**Problem.** Moving the plate of a DRAM capacitor from ground to $V_{dd}/2$ changes its lifetime by a factor $G$. Show where polarity independence of the damage enters $G$, derive the first correction when it is dropped, and evaluate this for a model Ta₂O₅ cell with $V_{dd}$ = 1.8 V and high-data duty $D$ = 0.5.

**Premises.** The storage node sits at $V_{dd}$ for a fraction $D$ of the time, $0<D<1$, and at ground otherwise. The voltage $V$ is node minus plate. The life at constant voltage is $\tau(V)=\tau_0e^{-g|V|}$, with $g>0$, down to $V=0$. Damage adds linearly, and failure occurs when $\int dt/\tau=1$. The data switch instantaneously and repeat with a period much shorter than the lifetime $L$, so $1/L$ is the time average of $1/\tau$. Write $x=gV_{dd}/2$.

**(a) Where the assumption enters**

With a grounded plate, $V$ is $V_{dd}$ or $0$:

$$\frac{\tau_0}{L_{\rm gnd}}=De^{2x}+1-D.$$

No negative voltage occurs here. With the half-supply plate, both signs occur:

$$\frac{1}{L_{\rm half}}=\frac{D}{\tau(+V_{dd}/2)}+\frac{1-D}{\tau(-V_{dd}/2)}.$$

Polarity independence enters at this step, by setting both lives equal to $\tau_0e^{-x}$. The duty then drops out of $L_{\rm half}$, and the gain is

$$G_0=\frac{L_{\rm half}}{L_{\rm gnd}}=De^{x}+(1-D)e^{-x}.$$

The second term comes from damage at zero bias. For $(1-D)e^{-2x}/D\ll1$, the gain reduces to $D\exp(gV_{dd}/2)$.

**(b) The first correction**

Keep $g$ for $V\ge0$ and use $g(1+\varepsilon)$ for $V<0$, with $\varepsilon>-1$. The common prefactor $\tau_0$ keeps the life continuous at zero. Then $L_{\rm gnd}$ is unchanged, while

$$\frac{\tau_0}{L_{\rm half}}=e^{x}\left[D+(1-D)e^{\varepsilon x}\right].$$

Hence

$$\frac{G}{G_0}=\frac{1}{D+(1-D)e^{\varepsilon x}}.$$

Expanding for $|\varepsilon x|\ll1$ gives

$$\frac{G}{G_0}=1-(1-D)\,\varepsilon x+(1-D)\left(\tfrac12-D\right)(\varepsilon x)^2+\dots$$

The first relative correction is therefore

$$\boxed{\delta_1=-(1-D)\,\varepsilon\,\frac{gV_{dd}}{2}}$$

It is proportional to the time spent storing a low level, when the voltage is negative. The expansion parameter is $\varepsilon x$, so the exponent $x$ multiplies the asymmetry.

At $D=1/2$ the quadratic term vanishes, and

$$G_0=\cosh x,\qquad \frac{G}{G_0}=1-\tanh\frac{\varepsilon x}{2}=1-\frac{\varepsilon x}{2}+\frac{(\varepsilon x)^3}{24}-\dots$$

**(c) Size in the given cell**

Take the assumed values $g$ = 5 V⁻¹ and $\varepsilon$ = ±0.1. The results belong to this model, not to Ta₂O₅ as a material.

Then $x$ = 4.50 and $G_0$ = 45.0. The zero-bias term is 1.2 × 10⁻⁴ times the leading term $De^x$.

| $\varepsilon$ | $\delta_1$ (%) | $G/G_0-1$ (%) | $G$ |
|---|---|---|---|
| +0.1 | −22.5 | −22.1 | 35.1 |
| −0.1 | 22.5 | 22.1 | 55.0 |

An asymmetry of 10% in the voltage coefficient thus changes the gain by 22.1%. The gain falls when negative voltage is the more damaging and rises in the opposite case. The first correction overstates the size of the change by 0.37 percentage points; the cubic term amounts to 0.38 points.

How large can the asymmetry be before the first correction fails? The plot compares the full $G/G_0$ with $1+\delta_1$ as a function of $\varepsilon$ at $D$ = 0.5 and $x$ = 4.50, and the two nearly coincide between the assumed values $\varepsilon$ = ±0.1. As $|\varepsilon x|$ approaches 1 they separate: the full result bends over and stays between 0 and 2, while the straight line would predict a negative gain beyond $\varepsilon$ = 0.44.

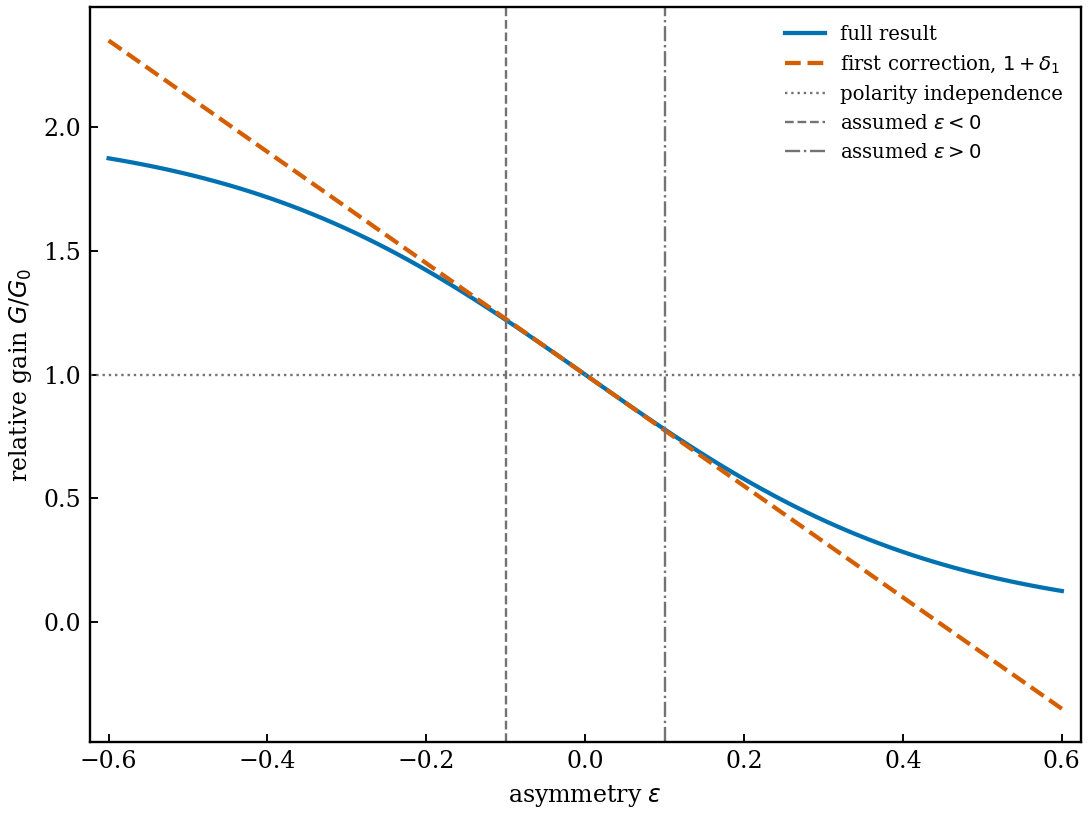

Since $G$ decreases monotonically with $\varepsilon$, setting $G=1$ gives the asymmetry at which the benefit disappears:

$$\varepsilon_*=\frac1x\ln\left[1+\frac{D}{1-D}\left(e^{2x}-e^{x}\right)\right]-1.$$

In this model cell, the half-supply plate lengthens the life for $\varepsilon<\varepsilon_*$ = 0.998.